# Appendix A. Response of a trapped unitary Fermi gas to changes of trap and interaction

A two-component gas of $^6$Li atoms at infinite scattering length occupies its ground state in an isotropic harmonic trap. In which direction, and by how much, do its energy, radius and breathing frequency move when the trap frequency is changed slowly, suddenly or in a pulse, when the interaction is removed, or when the scattering length becomes finite?

## A.1 Premises and symmetry algebra

Take $N$ particles of mass $m$ in $d$ dimensions, with coordinates $X=(\mathbf x_1,\dots,\mathbf x_N)$ and Hamiltonian

$$H_\omega=H_0+\omega^2C,\qquad C=\frac m2\sum_i \mathbf x_i^2. \tag{1}$$

The trap energy is $V_{\rm trap}=\omega^2C$, and the root-mean-square radius $R$ is defined by $R^2=2\langle C\rangle/Nm$. The operator $H_0$ contains the kinetic energy and the interaction. We assume that it is self-adjoint, non-negative and translation invariant, and that the interaction is either a potential homogeneous of degree $-2$ or a contact condition containing no length.

For the Fermi gas $d=3$. When two atoms of opposite spin approach to a distance $r$ at fixed centre of mass, the wave function obeys

$$\psi=A\left(\frac1r-\frac1a\right)+O(r), \tag{2}$$

where $a$ is the scattering length and $A$ is independent of $r$. Unitarity means $1/a=0$, and we assume that no three-body or other length enters. Condition (2) is then preserved by a dilation of $X$. It is also preserved by multiplication with a smooth function of $C$, because $C$ depends on $r$ through $r^2$.

With the dilation generator $D=\frac12\sum_i(\mathbf x_i\cdot\mathbf p_i+\mathbf p_i\cdot\mathbf x_i)$, the canonical commutators and the homogeneity of $H_0$ give

$$[C,H_0]=i\hbar D,\qquad [D,H_0]=2i\hbar H_0,\qquad [D,C]=-2i\hbar C. \tag{3}$$

Write $E=\langle H_\omega\rangle$. The Heisenberg equations following from (3) are $d\langle C\rangle/dt=\langle D\rangle$ and $d\langle D\rangle/dt=2\langle H_0\rangle-2\omega^2\langle C\rangle$, so that

$$\frac{d^2\langle C\rangle}{dt^2}+4\omega^2\langle C\rangle=2E. \tag{4}$$

At constant $\omega$ the energy is conserved. Any departure of $\langle C\rangle$ from $E/2\omega^2$ therefore oscillates without damping at $2\omega$: this is the breathing mode. In a stationary state $\langle D\rangle=0$ and

$$E=2\langle V_{\rm trap}\rangle. \tag{5}$$

Measuring lengths in units of $\sqrt{\hbar/m\omega}$ turns $H_\omega$ into $\hbar\omega$ times an operator free of $\omega$. Each eigenstate thus carries a pure number $\Delta$, and with (5)

$$E=\Delta\,\hbar\omega,\qquad R^2=\frac{\Delta\,\hbar}{Nm\omega},\qquad \Delta\ge\frac d2. \tag{6}$$

The bound follows because the centre of mass separates as an oscillator with energy at least $d\hbar\omega/2$, while the internal parts of $H_0$ and $C$ are non-negative.

The algebra (3) also gives $e^{\omega C/\hbar}H_\omega e^{-\omega C/\hbar}=H_0+i\omega D$. Let $\phi$ solve $H_0\phi=0$ and be homogeneous of degree $\nu$ in $X$. Then $\phi\,e^{-\omega C/\hbar}$, if normalisable, is a trap eigenstate whose $\Delta$ is the scaling dimension $\nu+Nd/2$. For two atoms of opposite spin, $\phi=1/r$ gives $\Delta=2$ at unitarity, and $\phi=1$ gives $\Delta=3$ without interaction. Both states are nodeless and hence ground states.

## A.2 Scaling dynamics

Let $\chi(Y,\tau)$ solve the Schrödinger equation in a trap of constant frequency $\Omega$. For a positive function $b(t)$, define

$$\psi(X,t)=b^{-Nd/2}\exp\!\left(\frac{i\dot b\,C}{\hbar b}\right)\chi\!\left(\frac Xb,\tau\right),\qquad \tau=\int_0^t\frac{dt'}{b^2}. \tag{7}$$

Insert (7) into $i\hbar\,\partial_t\psi=H_{\omega(t)}\psi$. The terms linear in $\nabla\chi$ cancel, and the time derivative of the prefactor cancels the Laplacian of the phase. The operator $H_0$ acting on $\chi(X/b)$ supplies a factor $1/b^2$, which matches $\dot\tau$. The remaining terms are proportional to $C$ and balance if $\omega^2=\Omega^2/b^4-\ddot b/b$.

The choice $\Omega=0$, $b=\cos\omega t$ maps free evolution onto evolution in a constant trap for $|\omega t|<\pi/2$:

$$\psi_{\rm trap}(X,t)=(\cos\omega t)^{-Nd/2}\,e^{-i\omega C\tan(\omega t)/\hbar}\;\psi_{\rm free}\!\left(\frac{X}{\cos\omega t},\frac{\tan\omega t}{\omega}\right).$$

For the response problem choose instead $\Omega=\omega_0$, the initial trap frequency, and let $\chi$ be an eigenstate with energy $E_0$ and radius $R_0$. The cloud keeps its shape, its radius is $R=bR_0$, and

$$\ddot b=\frac{\omega_0^2}{b^3}-\omega(t)^2\,b,\qquad b(0)=1,\quad \dot b(0)=0. \tag{8}$$

By (5), $E_0$ is shared equally between $H_0$ and the trap. The dilation divides the first share by $b^2$ and multiplies $\langle C\rangle$ by $b^2$. The phase in (7) adds the flow energy $(\dot b/b)^2\langle C\rangle$, with no cross term because $\langle D\rangle=0$ in the eigenstate. Hence

$$\frac{E(t)}{E_0}=\frac12\left[\frac1{b^2}+\frac{\dot b^2+\omega(t)^2b^2}{\omega_0^2}\right]. \tag{9}$$

## A.3 The reference cloud

Take $N$ = 2 × 10⁵ atoms of mass 6.015 amu, equally divided between the spin states, in a trap with $f_0=\omega_0/2\pi$ = 200 Hz. By dimensional analysis, the uniform unitary gas of total density $n$ has the zero-temperature chemical potential $\mu(n)=\xi\hbar^2(3\pi^2n)^{2/3}/2m$, where $\xi$ is a pure number. We use the assumed model value $\xi$ = 0.4 and adopt the local density approximation, $\mu(n)+m\omega_0^2\mathbf x^2/2=\mu_0$.

Integrating the density gives $\mu_0=\sqrt\xi\,(3N)^{1/3}\hbar\omega_0$. Integrating the energy density $\frac35n\mu+\frac12nm\omega_0^2\mathbf x^2$ gives $E_0=\frac34N\mu_0$, so

$$\Delta=\tfrac14\sqrt\xi\,(3N)^{4/3}. \tag{10}$$

The model cloud has an energy per atom of 40.0 $\hbar\omega_0$ and a radius $R_0$ = 18.3 μm. Its breathing frequency is $2f_0$ = 400 Hz. Absolute energies and radii of the cloud belong to this model. The ratios in A.4–A.6 follow from (8) and (9), which contain neither $\xi$ nor the local density approximation. In those sections the trap is changed to $\omega_1=\lambda\omega_0$, either stiffened with $\lambda$ = 1.2 or softened with $\lambda$ = 0.8.

## A.4 The trap is changed slowly

**Reasoning.** A state that follows its level keeps its $\Delta$. By (6), stiffening the trap raises the energy in proportion to $\omega$ and shrinks the radius as $\omega^{-1/2}$. Softening has the opposite effects.

**Calculation.** Take any smooth positive $b(t)$ that runs from 1 to $\lambda^{-1/2}$, with vanishing first and second derivatives at both ends. Equation (8) then defines a ramp $\omega^2(t)$ from $\omega_0^2$ to $\omega_1^2$, positive throughout if $b$ changes slowly enough. As the ramp is stretched in time, $\ddot b\to0$ and $\omega\to\omega_0/b^2$. At its end $b$ rests at the stationary point of (8), so no breathing is left, and (9) gives

$$\frac{E}{E_0}=\lambda,\qquad \frac R{R_0}=\lambda^{-1/2}. \tag{11}$$

Stiffening raises the energy by 20% and reduces the radius by 8.71%, to 16.7 μm. Softening lowers the energy by 20% and increases the radius by 11.8%, to 20.5 μm.

## A.5 The trap is changed suddenly

**Reasoning.** The wave function is continuous across the jump. The trap half of the energy is multiplied by $\lambda^2$ and the other half is unchanged. The state is no longer the ground state, so its energy must exceed the result (11) for either direction of the jump. The cloud starts at rest away from its new equilibrium radius and must overshoot it.

**Calculation.** For constant $\omega_1$, the solution of (8) is

$$b^2=\cos^2\omega_1t+\lambda^{-2}\sin^2\omega_1t. \tag{12}$$

It oscillates at $2\omega_1$, as (4) requires. The opposite turning point is $b=1/\lambda$, the square of the slow-ramp factor. Equation (9) gives

$$\frac E{E_0}=\frac{1+\lambda^2}{2}=\lambda+\frac{(\lambda-1)^2}{2}. \tag{13}$$

The last term is the energy stored in the breathing motion. It is positive and quadratic in the change, whereas the amplitude $1/\lambda-1$ begins at first order.

| Response to the jump | $\lambda$ = 1.2 | $\lambda$ = 0.8 |
|---|---|---|
| Energy change (% of $E_0$) | 22.0 | -18.0 |
| Excess over the slow ramp (% of $E_0$) | 2.0 | 2.0 |
| Radius change at the turning point (%) | -16.7 | 25.0 |
| Breathing frequency (Hz) | 480 | 320 |

Switching the trap off is the limit $\lambda\to0$. The energy drops to $E_0/2$, and (12) becomes $b^2=1+\omega_0^2t^2$. After 5 ms the radius has grown by a factor of 6.36, to 117 μm.

## A.6 The trap is pulsed

Let the frequency jump to $\omega_1$ and return to $\omega_0$ after a time $T$.

**Reasoning.** Each jump does work equal to the change of $\omega^2$ times the instantaneous $\langle C\rangle$. A stiffening pulse adds energy at the largest radius of the cycle and removes energy at a radius that is no larger. A softening pulse removes energy at the smallest radius and adds energy at a radius that is no smaller. The net work is therefore non-negative for both signs, and it vanishes when the pulse spans a whole number of breathing periods.

**Calculation.** With $\langle C\rangle=b^2E_0/2\omega_0^2$ and (12), the two jumps together give

$$\frac{E-E_0}{E_0}=\frac{\lambda^2-1}{2}\left[1-b(T)^2\right]=\frac12\left(\lambda-\frac1\lambda\right)^2\sin^2\omega_1T. \tag{14}$$

The gain first peaks at $T=\pi/2\omega_1$. For the stiffening pulse the peak is 6.72% at $T$ = 1.04 ms, and for the softening pulse it is 10.1% at $T$ = 1.56 ms. At twice these durations $b=1$ and $\dot b=0$, so by (7) the many-body state is restored up to a phase.

## A.7 The interaction is removed

Compare the unitary ground state with the non-interacting ground state at the same $N$ and $\omega_0$.

**Reasoning.** Both systems satisfy (3), so the breathing frequency cannot change. The interaction enters (6) through $\Delta$, which rises when the interaction is removed: from 2 to 3 for the pair, and through the replacement of the assumed $\xi<1$ by 1 for the cloud. Energy and radius both increase, the radius as the square root of the energy.

**Calculation.** For the pair the energy rises by one half and the radius by 22.5%. For the model cloud, (10) and (6) give

$$\frac{E_{\rm ideal}}{E_0}=\xi^{-1/2},\qquad \frac{R_{\rm ideal}}{R_0}=\xi^{-1/4}.$$

The energy rises by 58.1% and the radius by 25.7%, to 23.1 μm. Since (8) and (9) do not contain $\Delta$, all the relative responses (11)–(14) are the same for the two gases.

## A.8 The scattering length is made finite

A finite $a$ puts a length into (2) and removes the premise behind (3). We calculate the effect for one pair of opposite spins in the same trap. Define the reduced mass $m_r=m/2$, the length $\ell=\sqrt{\hbar/m_r\omega_0}$ and the parameter $\eta=\ell/a$. With $x=r/\ell$, the s-wave relative function $u=r\psi$ of energy $\epsilon\hbar\omega_0$ obeys

$$-\tfrac12u''+\tfrac12x^2u=\epsilon u,\qquad u'(0)=-\eta\,u(0). \tag{15}$$

The centre of mass stays in its ground state and adds $\frac32\hbar\omega_0$. At $\eta=0$ the solutions are the even oscillator functions, with $\epsilon_n=2n+\frac12$, and their common spacing is the breathing quantum $2\hbar\omega_0$.

**Reasoning.** Green's identity applied to two solutions of (15) with neighbouring $\eta$ gives $d\epsilon/d\eta=-u(0)^2/2$, for $u$ normalised on $x>0$. Positive $\eta$ therefore lowers every level. Near $\eta=0$, higher states are more spread out and have less weight at contact, so they are lowered less. In this range the spacings should grow for $a>0$ and shrink for $a<0$, with the lowest spacing affected most.

**Calculation.** The even oscillator functions have $u_n(0)^2=(2/\sqrt\pi)\binom{2n}{n}4^{-n}$, so

$$\epsilon_n=2n+\frac12-\frac{\eta}{\sqrt\pi}\binom{2n}{n}4^{-n}+O(\eta^2). \tag{16}$$

To first order, the two lowest breathing lines, $f_{01}=(\epsilon_1-\epsilon_0)f_0$ and $f_{12}=(\epsilon_2-\epsilon_1)f_0$, are

$$f_{01}=\left(2+\frac{\eta}{2\sqrt\pi}\right)f_0,\qquad f_{12}=\left(2+\frac{\eta}{8\sqrt\pi}\right)f_0.$$

For arbitrary $\eta$, the decaying solution of (15) is $e^{-x^2/2}U(\frac14-\frac\epsilon2,\frac12,x^2)$, where $U$ is Tricomi's confluent hypergeometric function. Its logarithmic derivative at the origin gives the eigenvalue condition

$$\eta=\frac{2\,\Gamma(\frac34-\frac\epsilon2)}{\Gamma(\frac14-\frac\epsilon2)}. \tag{17}$$

Here $\ell$ = 4.10 μm. We take $|\eta|$ = 0.1, which corresponds to $|a|$ = 41.0 μm.

| Quantity | $a<0$ | $1/a=0$ | $a>0$ |
|---|---|---|---|
| Pair ground energy$/\hbar\omega_0$, from (16) | 2.056 | 2 | 1.944 |
| Pair ground energy$/\hbar\omega_0$, from (17) | 2.054 | 2 | 1.941 |
| $f_{01}$ (Hz), from (16) | 394.4 | 400.0 | 405.6 |
| $f_{01}$ (Hz), from (17) | 394.8 | 400.0 | 406.1 |
| $f_{12}$ (Hz), from (16) | 398.6 | 400.0 | 401.4 |
| $f_{12}$ (Hz), from (17) | 398.6 | 400.0 | 401.4 |

The roots of (17) confirm the predicted signs and ordering. The breathing frequency splits into distinct lines, so $\langle C\rangle$ beats in a superposition of the three lowest levels.

The pair's two lowest breathing lines cross at unitarity, at $2f_0$ = 400 Hz, and lie above this value for $a>0$ and below it for $a<0$. The figure shows them against $\eta$ at fixed $f_0$ = 200 Hz, from the roots of (17) and from the first-order levels (16). The line $f_{12}$ stays close to its first-order form over the whole range, whereas $f_{01}$ bends upward, so that first order underestimates its shift for $a>0$ and overestimates it for $a<0$.

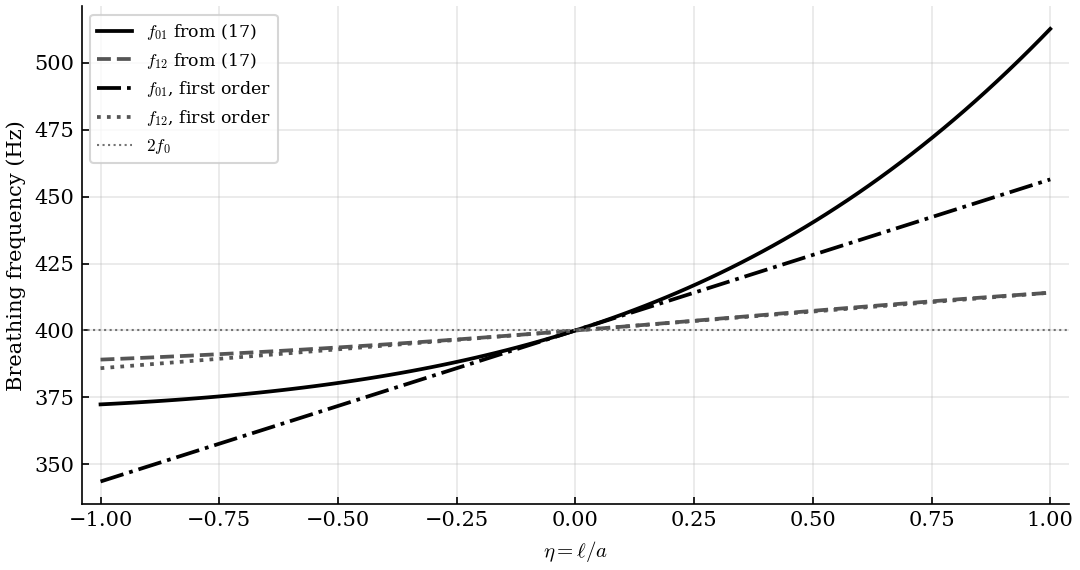

The radius follows from the Hellmann–Feynman theorem, $2\langle V_{\rm trap}\rangle=\omega_0\,\partial E/\partial\omega_0$ at fixed $a$. Since $\eta\propto\omega_0^{-1/2}$, Eq. (16) gives for the pair's ground state, to first order,

$$E-2\langle V_{\rm trap}\rangle=-\frac{\eta\,\hbar\omega_0}{2\sqrt\pi},\qquad \frac{\delta R}{R}=-\frac{\eta}{8\sqrt\pi}.$$

At this order the pair contracts by 0.705% for $a>0$ and expands by the same amount for $a<0$, and the departure from the virial relation (5) has the sign of $-1/a$.